# Adiabatic calorimetry: curvature and saturation corrections

**Result.** A pure substance of amount $n$ is sealed in a rigid cell of volume $V$ as liquid and vapour in equilibrium at the pressure $p_s(T)$. A heat pulse $Q$ takes the contents from $T_1$ to $T_2$. With $\Delta T=T_2-T_1$ and $T_m=(T_1+T_2)/2$, the molar heat capacity $c_p$ of the liquid at $T_m$ follows in three steps.

1. Curvature: $C(T_m)=\dfrac{Q}{\Delta T}-\dfrac{\Delta T^2}{24}\,C''(T_m)+O(\Delta T^4)$.
2. Vapour: $n\,c_{\rm sat}=C-T\dfrac{d}{dT}\big[(V-n v_l)\,p_s'\big]$.
3. Saturation: $c_p=c_{\rm sat}+T\left(\dfrac{\partial v_l}{\partial T}\right)_p p_s'$.

**Conventions.** $C$ is the heat capacity of the whole contents, $v_l$ the molar volume of the liquid, and $c_{\rm sat}=T\,ds_l/dT$ is taken along the coexistence curve. A prime on a function of $T$ alone is its derivative by $T$. The product $n v_l$ is the volume that the *whole* contents would fill as saturated liquid.

**Premises.** The cell exchanges no heat with its surroundings. $Q$ is the heat received by the contents: the heat taken up by the empty cell between the same two temperatures has been subtracted. Each pulse starts and ends in equilibrium, $C$ has a continuous fourth derivative in the interval used, and surface and gravity terms are left out.

## Problem 1. The mean over a pulse

Show that a pulse with $Q=\int_{T_1}^{T_2}C\,dT$ obeys

$$\frac{Q}{\Delta T}=C(T_m)+\frac{\Delta T^2}{24}C''(T_m)+\frac{\Delta T^4}{2^4\,5!}\,C^{(4)}(\xi)$$

for some $\xi$ between $T_1$ and $T_2$.

**Solution.** Put $T=T_m+u$, so that $u$ runs from $-\Delta T/2$ to $\Delta T/2$. Taylor's theorem gives

$$C(T_m+u)=C+C'u+\tfrac12C''u^2+\tfrac16C'''u^3+\tfrac1{24}C^{(4)}(\eta)\,u^4,$$

where the first four coefficients are taken at $T_m$ and $\eta$ depends on $u$. The odd powers integrate to zero over the symmetric interval. The even powers have the means

$$\langle u^2\rangle=\frac{\Delta T^2}{12},\qquad \langle u^4\rangle=\frac{\Delta T^4}{80}.$$

The first mean, multiplied by $C''/2$, gives the curvature term. Since $u^4\ge0$ and $C^{(4)}$ is continuous, the mean value theorem for integrals lets $C^{(4)}$ be taken out at one point $\xi$. Its factor is $\frac1{24}\cdot\frac1{80}=\frac1{2^4\,5!}$.

The slope $C'$ drops out because the result is assigned to the midpoint. Where $C''(T_m)>0$, the curvature term makes the mean larger than the midpoint value, so the correction is subtracted.

## Problem 2. The cubic range

Let $C=aT^3$ with constant $a>0$ throughout the pulse. Show that

$$\frac{Q}{\Delta T}=C(T_m)\left[1+\frac14\left(\frac{\Delta T}{T_m}\right)^2\right],$$

and find the largest pulse for which the correction stays below a fraction $\varepsilon$ of $C(T_m)$.

**Solution.** Here $C''=6aT$ and $C^{(4)}=0$, so Problem 1 has no remainder:

$$\frac{Q}{\Delta T}=aT_m^3+\frac{\Delta T^2}{24}\,6aT_m=aT_m^3\left[1+\frac{\Delta T^2}{4T_m^2}\right].$$

The correction is below $\varepsilon\,C(T_m)$ if $\Delta T<2T_m\sqrt\varepsilon$. A pulse with $\Delta T=T_m/5$ therefore needs a correction of 1/100 of $C(T_m)$. At fixed $\Delta T$ the relative correction grows as $1/T_m^2$ on cooling; at fixed $\Delta T/T_m$ it stays constant.

## Problem 3. Curvature from neighbouring pulses

Three adjoining pulses of equal width $h$ give the means $\bar C_-$, $\bar C_0$ and $\bar C_+$ of $Q/h$; the middle one is centred at $T_m$. Show that

$$C(T_m)=\bar C_0-\frac{\bar C_+-2\bar C_0+\bar C_-}{24}+O(h^4),$$

with no remainder if $C$ is a polynomial of degree three or less.

**Solution.** The right side without its remainder is linear in $C$, so it can be tested on powers of $u=T-T_m$.

- For $C=1$ all means are 1, the second difference vanishes, and the estimate is 1.
- For $C=u$ and $C=u^3$ the middle mean vanishes and the outer means cancel. The estimate is 0, the value at $u=0$.
- For $C=u^2$ the middle mean is $h^2/12$ and each outer mean is $h^2+h^2/12$. The second difference is $2h^2$, and the estimate is $h^2/12-2h^2/24=0$.

This proves the statement for cubics. A general $C$ is its cubic Taylor polynomial about $T_m$ plus a remainder bounded by a constant times $h^4$ over the three pulses. Each mean of that remainder has the same order, and so has the error of the estimate.

The quartic term shows its size. For $C=u^4$ the middle mean is $h^4/80$ and the second difference is $3h^4$, so the estimate is $h^4/80-h^4/8=-9h^4/80$ in place of 0. A quartic $C$ is thus underestimated by $\frac{9}{80}\,\frac{C^{(4)}}{4!}\,h^4$ when $C^{(4)}>0$.

## Problem 4. Heat capacity of the sealed contents

Show that liquid and vapour in equilibrium in the rigid cell have the total heat capacity

$$C=n\,c_{\rm sat}+T\frac{d}{dT}\big[(V-n v_l)\,p_s'\big].$$

**Solution.** The volume is fixed, so the first law gives $Q=\Delta U$ for every pulse, whatever happens between its two equilibrium end states. The same $\Delta U$ can be computed along a path of equilibrium states. On that path $dU=T\,dS$ at constant $V$ and $n$, hence $C=T\,dS/dT$.

Let $n_g$ be the amount of vapour. Entropy and volume are sums over the phases:

$$S=n s_l+n_g(s_g-s_l),\qquad V=n v_l+n_g(v_g-v_l).$$

The Clapeyron equation, which follows from equal chemical potentials along the coexistence curve, reads $s_g-s_l=(v_g-v_l)\,p_s'$. Therefore

$$S=n s_l+n_g(v_g-v_l)\,p_s'=n s_l+(V-n v_l)\,p_s'.$$

Differentiating along the coexistence curve and multiplying by $T$ gives the statement.

The vapour volume $v_g$ has cancelled, so no equation of state of the vapour is needed. The bracket contains $V-n v_l=n_g(v_g-v_l)$, whereas the space filled by vapour is $n_g v_g$. Using the actual liquid volume $(n-n_g)v_l$ in place of $n v_l$ would thus add $n_g v_l$ to the bracket's volume factor.

Written out, the vapour term is

$$C_{\rm vap}=T\left[(V-n v_l)\,p_s''-n\frac{dv_l}{dT}\,p_s'\right],$$

where $dv_l/dT$ is taken along the coexistence curve. The first part comes from the changing slope of the vapour pressure, the second from the expansion of the liquid into the vapour space.

## Problem 5. From saturation to constant pressure

Show that $c_p=c_{\rm sat}+T(\partial v_l/\partial T)_p\,p_s'$, and that the enthalpy of the saturated liquid has the slope $dh_l/dT=c_{\rm sat}+v_l\,p_s'$.

**Solution.** Along the coexistence curve the liquid entropy changes through both of its variables:

$$\frac{ds_l}{dT}=\left(\frac{\partial s_l}{\partial T}\right)_p+\left(\frac{\partial s_l}{\partial p}\right)_T p_s'.$$

The first derivative is $c_p/T$. The Maxwell relation from the Gibbs energy makes the second $-(\partial v_l/\partial T)_p$. Multiplication by $T$ gives

$$c_{\rm sat}=c_p-T\left(\frac{\partial v_l}{\partial T}\right)_p p_s',$$

which is the first statement. For a liquid that expands on heating at constant pressure, and with $p_s'>0$, $c_p$ is larger than $c_{\rm sat}$.

The second statement follows from $dh_l=T\,ds_l+v_l\,dp$ along the same curve. Thus $c_{\rm sat}$ differs from the slope of the saturated enthalpy as well as from $c_p$.

## Problem 6. A closed model of water in the cell

Water between 350 K and 450 K is represented by a model liquid. With $\theta=T-T_0$,

$$p_s=p_0\exp\left[B\left(\frac1{T_0}-\frac1T\right)\right],\qquad v_l=v_0+w\theta,\qquad c_p=c_0+c_1\theta+\tfrac12c_2\theta^2.$$

All parameters in the table are assumed, and the numbers computed from them belong to the model.

| Assumed parameter | Value | Unit |
|---|---|---|
| $T_0$ | 400 | K |
| $p_0$ | 250 | kPa |
| $B$ | 4800 | K |
| $v_0$ | 19 | cm³/mol |
| $w$ | 0.017 | cm³/(mol K) |
| $c_0$ | 77 | J/(mol K) |
| $c_1$ | 0.04 | J/(mol K²) |
| $c_2$ | 6 × 10⁻⁴ | J/(mol K³) |

The vapour is an ideal gas with chemical potential $\mu_g(T,p)=\mu_l(T,p_s)+RT\ln(p/p_s)$, which equals that of the liquid at $p=p_s$. The cell has $V=$ 10 cm³ and holds $n=$ 0.4 mol. Show that both phases are present over the whole range, and that up to a constant the energy of the contents is

$$U=n\,(H-wTp_s)+(Tp_s'-p_s)(V-n v_l),\qquad H=c_0\theta+\tfrac12c_1\theta^2+\tfrac16c_2\theta^3.$$

**Solution.** Both phases are present if $n v_l<V<n v_g$, with $v_g=RT/p_s$. Since $w>0$, $v_l$ is largest at the upper end. The logarithmic slope of $v_g$ is $1/T-B/T^2$, which is negative because $B>T$, so $v_g$ is smallest there. It is enough to check 450 K, where $n v_l=$ 7.94 cm³ and $n v_g=$ 1580 cm³. The cell volume lies between them.

For the liquid, $(\partial c_p/\partial p)_T=-T(\partial^2v_l/\partial T^2)_p=0$, so a $c_p$ that depends on $T$ alone is consistent with the linear $v_l$. From $(\partial h_l/\partial p)_T=v_l-Tw$ follows $h_l=H+p\,(v_l-Tw)$ up to a constant, and

$$u_l=h_l-p v_l=H-wTp.$$

At coexistence, equal chemical potentials and the Clapeyron equation give

$$u_g-u_l=T(s_g-s_l)-p_s(v_g-v_l)=(Tp_s'-p_s)(v_g-v_l).$$

Insert both into $U=n u_l+n_g(u_g-u_l)$ and use $n_g(v_g-v_l)=V-n v_l$. This is the stated energy.

The derivatives needed for the corrections are

$$p_s'=\frac{B}{T^2}\,p_s,\qquad p_s''=\left(\frac{B}{T^2}-\frac2T\right)p_s'.$$

## Problem 7. Can the filling remove the vapour term?

For the model of Problem 6, find the amount $n^*$ for which $C_{\rm vap}$ vanishes at $T_0$. Decide whether this filling can be used up to 450 K.

**Solution.** Setting the bracket of $C_{\rm vap}$ to zero at $T_0$ gives

$$n^*=\frac{V}{v_0+w\,p_s'/p_s''}.$$

This is 0.508 mol. On heating, the liquid fills the cell when $n^*v_l=V$. Because $v_l$ is linear in $T$, this happens at

$$T_f=T_0+\frac{p_s'}{p_s''}=T_0+\left(\frac{B}{T_0^2}-\frac2{T_0}\right)^{-1},$$

which is 440 K. The limit lies below 450 K, so this filling cannot serve the whole range. The smaller amount 0.4 mol keeps a vapour space, and its vapour term must be subtracted.

## Problem 8. Heat capacity of the model water from five pulses

Five adjoining pulses of $h=$ 20 K heat the cell of Problem 6 from 350 K to 450 K. Their heats are the model's energy differences, $Q=U(T_2)-U(T_1)$. Recover $c_p$ at the midpoints of the three inner pulses.

**Solution.** Each inner pulse has a neighbour on either side, so Problem 3 supplies the curvature correction

$$\delta=\frac{\bar C_+-2\bar C_0+\bar C_-}{24}.$$

It acts on the whole contents, because $Q$ contains the heat of the vapour term too. The remaining steps are taken at the midpoint:

$$c_{\rm sat}=\frac{\bar C_0-\delta-C_{\rm vap}}{n},\qquad c_p=c_{\rm sat}+Tw\,p_s'.$$

| Quantity | Pulse 2 | Pulse 3 | Pulse 4 |
|---|---|---|---|
| $T_m$ (K) | 380 | 400 | 420 |
| $\bar C_0=Q/h$ (J/K) | 30.6287 | 30.9435 | 31.3604 |
| $\delta$ (J/K) | 0.00435 | 0.00426 | 0.00408 |
| $C_{\rm vap}$ (J/K) | 0.108 | 0.160 | 0.223 |
| $c_{\rm sat}$ (J/(mol K)) | 76.291 | 76.949 | 77.834 |
| $Tw\,p_s'$ (J/(mol K)) | 0.0285 | 0.0510 | 0.0860 |
| $c_p$ (J/(mol K)) | 76.320 | 77.000 | 77.920 |

The recovered values agree with the $c_p(T)$ put into the model to within one part in $10^5$ at all three midpoints. This closes the chain: the heats came from an energy balance over two phases, and the three corrections returned the property of the liquid alone.

In each column the vapour term is larger than both $\delta$ and $n$ times the saturation term. At 400 K the uncorrected quotient $Q/(nh)$ is 77.359 J/(mol K), which exceeds the model's $c_p$ by 0.47 percent. The curvature and vapour corrections lower this quotient, and the saturation correction raises it.

The plot below shows the sizes of the three corrections for the whole contents against temperature, with $n=$ 0.4 mol, $V=$ 10 cm³ and a pulse width of 20 K; the curvature correction is drawn as its leading term $\Delta T^2C''/24$. The vapour term is the largest over the whole range. It and the saturation term rise steeply on heating, while the curvature term changes little.

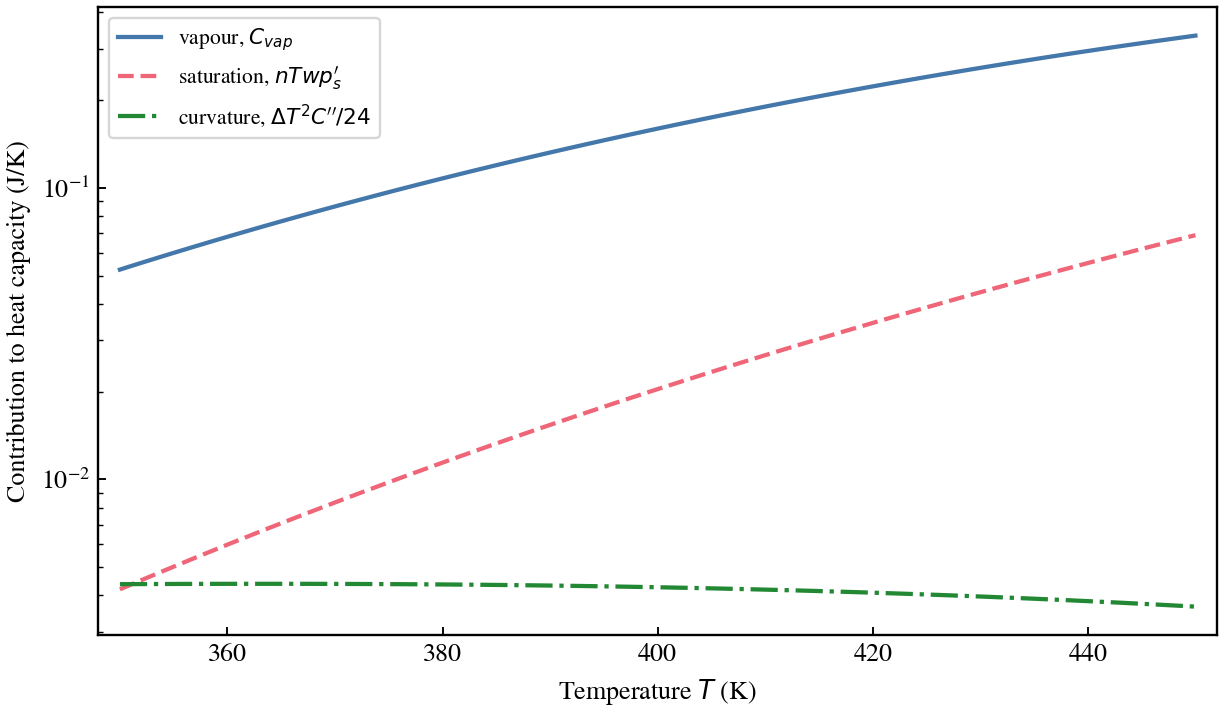

